# Overlap and resonance integral of two hydrogenic donors

## Problem

Two identical shallow donors A and B lie a distance $R$ apart in a semiconductor. The envelope function of each donor is a hydrogenic 1s orbital of radius $a$. With $x=R/a$, derive the overlap integral $S$ and the resonance integral $I$ in closed form. Then evaluate both for GaAs:Si with $a=$ 10 nm and a donor density of 10¹⁶ cm⁻³.

## Premises and conventions

1. The conduction band has a single isotropic minimum with effective mass $m^*$. One electron in the field of the two donor ions is described by the envelope Hamiltonian

$$H=-\frac{\hbar^2}{2m^*}\nabla^2-\frac{e^2}{4\pi\varepsilon r_A}-\frac{e^2}{4\pi\varepsilon r_B},\qquad \varepsilon=\varepsilon_r\varepsilon_0 .$$

Here $e>0$ is the elementary charge, and $r_A$, $r_B$ are the distances of the electron from the two ions. SI units are used, and energies are counted from the band minimum. The constant repulsion between the ions is left out of $H$.

2. The orbitals are real, positive and normalized:

$$\phi_A=\frac{\exp(-r_A/a)}{\sqrt{\pi a^3}},\qquad \phi_B=\frac{\exp(-r_B/a)}{\sqrt{\pi a^3}} .$$

3. The radius is the effective Bohr radius, and $\mathrm{Ry}^*$ denotes the binding energy of an isolated donor:

$$a=\frac{4\pi\varepsilon\hbar^2}{m^*e^2},\qquad \mathrm{Ry}^*=\frac{\hbar^2}{2m^*a^2}=\frac{e^2}{8\pi\varepsilon a}.$$

4. The two integrals are defined, with $I$ counted positive, as

$$S=\int\phi_A\phi_B\,d^3r,\qquad I=\int\phi_A\,\frac{e^2}{4\pi\varepsilon r_A}\,\phi_B\,d^3r .$$

## Step 1: Where the resonance integral enters

For a function of $r_B$ alone, the Laplacian gives

$$\nabla^2\exp(-r_B/a)=\left(\frac1{a^2}-\frac{2}{a r_B}\right)\exp(-r_B/a).$$

By premise 3, $\hbar^2/(m^*a)=e^2/(4\pi\varepsilon)$. The $1/r_B$ term of the kinetic energy therefore cancels the attraction to ion B, and what remains is

$$H\phi_B=-\mathrm{Ry}^*\phi_B-\frac{e^2}{4\pi\varepsilon r_A}\phi_B .$$

Multiplication by $\phi_A$ and integration yield

$$\langle\phi_A|H|\phi_B\rangle=-\mathrm{Ry}^*S-I,\qquad \langle\phi_A|H+\mathrm{Ry}^*|\phi_B\rangle=-I .$$

Thus $-I$ is the matrix element that couples the two orbitals when energies are counted from the isolated donor level.

## Step 2: Prolate spheroidal coordinates

Place A at $z=-R/2$ and B at $z=+R/2$, and let $\rho$ be the distance from the axis. Define

$$\xi=\frac{r_A+r_B}{R},\qquad \eta=\frac{r_A-r_B}{R},$$

together with the azimuth $\varphi$. The triangle inequality gives $\xi\ge1$ and $-1\le\eta\le1$, while $0\le\varphi<2\pi$. The inverse relations are

$$r_A=\frac R2(\xi+\eta),\qquad r_B=\frac R2(\xi-\eta).$$

The volume element follows from $z$ and $\rho^2$. Since $r_A^2-r_B^2=2Rz$ and $r_A^2-r_B^2=R^2\xi\eta$,

$$z=\frac R2\,\xi\eta .$$

Since $r_A^2+r_B^2=2\rho^2+2z^2+R^2/2$ and $r_A^2+r_B^2=R^2(\xi^2+\eta^2)/2$,

$$\rho^2=\frac{R^2}{4}(\xi^2+\eta^2-1-\xi^2\eta^2)=\frac{R^2}{4}(\xi^2-1)(1-\eta^2).$$

In cylindrical coordinates $d^3r=\rho\,d\rho\,dz\,d\varphi=\tfrac12\,d(\rho^2)\,dz\,d\varphi$. The Jacobian determinant is

$$\frac{\partial(\rho^2,z)}{\partial(\xi,\eta)}
=\frac{R^3}{4}\left[\xi^2(1-\eta^2)+\eta^2(\xi^2-1)\right]
=\frac{R^3}{4}(\xi^2-\eta^2).$$

It is non-negative in the stated range, so

$$d^3r=\frac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi .$$

## Step 3: Auxiliary integrals

Let

$$A_n=\int_1^\infty\xi^n\exp(-x\xi)\,d\xi,\qquad x>0 .$$

Directly, $A_0=\exp(-x)/x$. Integration by parts gives, for $n\ge1$,

$$A_n=\frac{\exp(-x)+nA_{n-1}}{x}.$$

Hence

$$A_1=\exp(-x)\left(\frac1x+\frac1{x^2}\right),\qquad
A_2=\exp(-x)\left(\frac1x+\frac2{x^2}+\frac2{x^3}\right).$$

## Step 4: Overlap integral

The product of the orbitals depends on $\xi$ alone, because $r_A+r_B=R\xi$:

$$\phi_A\phi_B=\frac{\exp(-x\xi)}{\pi a^3}.$$

The azimuthal integral contributes $2\pi$, and $R^3/a^3=x^3$. Therefore

$$S=\frac{x^3}{4}\int_1^\infty d\xi\,\exp(-x\xi)\int_{-1}^{1}d\eta\,(\xi^2-\eta^2).$$

The inner integral equals $2\xi^2-\tfrac23$, so that

$$S=\frac{x^3}{2}\left(A_2-\frac{A_0}{3}\right)
=\frac{x^3}{2}\exp(-x)\left(\frac{2}{3x}+\frac{2}{x^2}+\frac{2}{x^3}\right).$$

Multiplying out,

$$\boxed{S=\exp(-x)\left(1+x+\frac{x^2}{3}\right)}$$

## Step 5: Resonance integral

The additional factor is $1/r_A=2/[R(\xi+\eta)]$. It cancels one factor of $\xi^2-\eta^2=(\xi+\eta)(\xi-\eta)$ in the volume element:

$$I=\frac{e^2}{4\pi\varepsilon}\,\frac{R^2}{2a^3}\int_1^\infty d\xi\,\exp(-x\xi)\int_{-1}^{1}d\eta\,(\xi-\eta).$$

The term odd in $\eta$ integrates to zero, and the inner integral is $2\xi$. With $R^2/a^3=x^2/a$,

$$I=\frac{e^2}{4\pi\varepsilon a}\,x^2A_1 .$$

Inserting $A_1$ and $e^2/(4\pi\varepsilon a)=2\,\mathrm{Ry}^*$ gives

$$\boxed{I=\frac{e^2}{4\pi\varepsilon a}(1+x)\exp(-x)=2\,\mathrm{Ry}^*(1+x)\exp(-x)}$$

## Step 6: Checks

**Coincident centres.** For $x\to0$ the results become $S\to1$ and $I\to2\,\mathrm{Ry}^*$. The first value is the normalization of one orbital. The second is the mean attraction energy, in magnitude, of one 1s orbital:

$$\frac{e^2}{4\pi\varepsilon}\,\frac{4}{a^3}\int_0^\infty r\exp(-2r/a)\,dr=\frac{e^2}{4\pi\varepsilon a}=2\,\mathrm{Ry}^* .$$

**Dependence on distance.** Differentiation gives

$$\frac{dS}{dx}=-\frac x3(1+x)\exp(-x),\qquad \frac{dI}{dx}=-2\,\mathrm{Ry}^*\,x\exp(-x).$$

Both derivatives are negative for $x>0$, so overlap and coupling fall monotonically as the donors are moved apart.

The reduced distance $x=R/a$ is varied in the plot of $S$ and $I/(2\,\mathrm{Ry}^*)$; in this scaled form neither curve depends on $a$ or $\varepsilon_r$. Both start at 1 with zero slope and decay towards zero, with the scaled resonance integral below the overlap at every $x>0$.

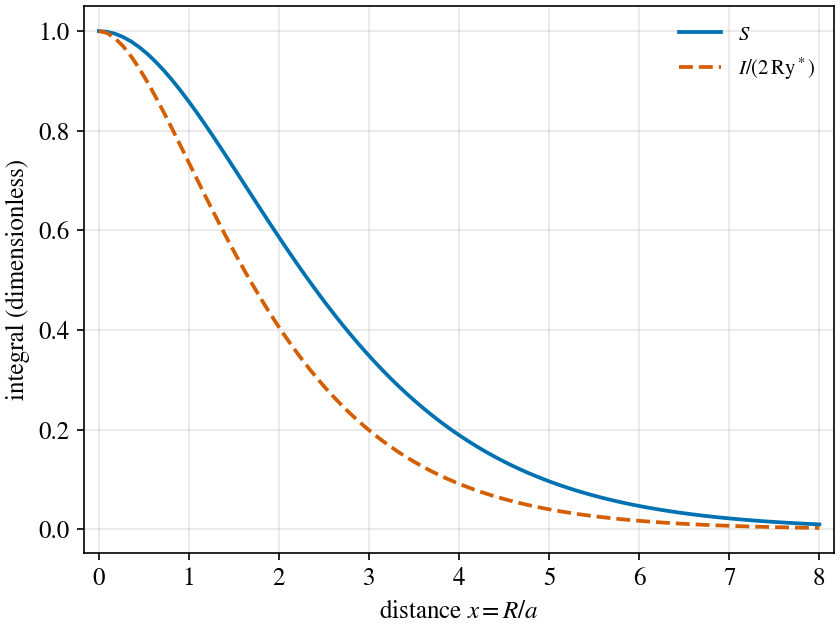

## Step 7: Numerical illustration for GaAs:Si

Each Si atom is taken to be a donor that obeys the premises above. The orbital radius is the given $a=$ 10 nm. The static dielectric constant of GaAs is $\varepsilon_r=$ 12.87 (compiled value at 300 K, Rakita 2019). Premise 3 then fixes the mass of the model at $m^*=$ 0.0681 $m_e$, with $m_e$ the free-electron mass.

The pair distance is defined as the edge of a cube that contains one donor on average, $R=N_D^{-1/3}$. For $N_D=$ 10¹⁶ cm⁻³ this gives

- $R=$ 46.4 nm and $x=R/a=$ 4.64;
- $\mathrm{Ry}^*=e^2/(8\pi\varepsilon a)=$ 5.59 meV.

Insertion into the two boxed formulas yields

- $S=$ 0.124;
- $I=$ 0.609 meV.

For two donors at this distance, the model therefore gives a coupling matrix element, counted from the isolated donor level, of $-I=$ −0.609 meV.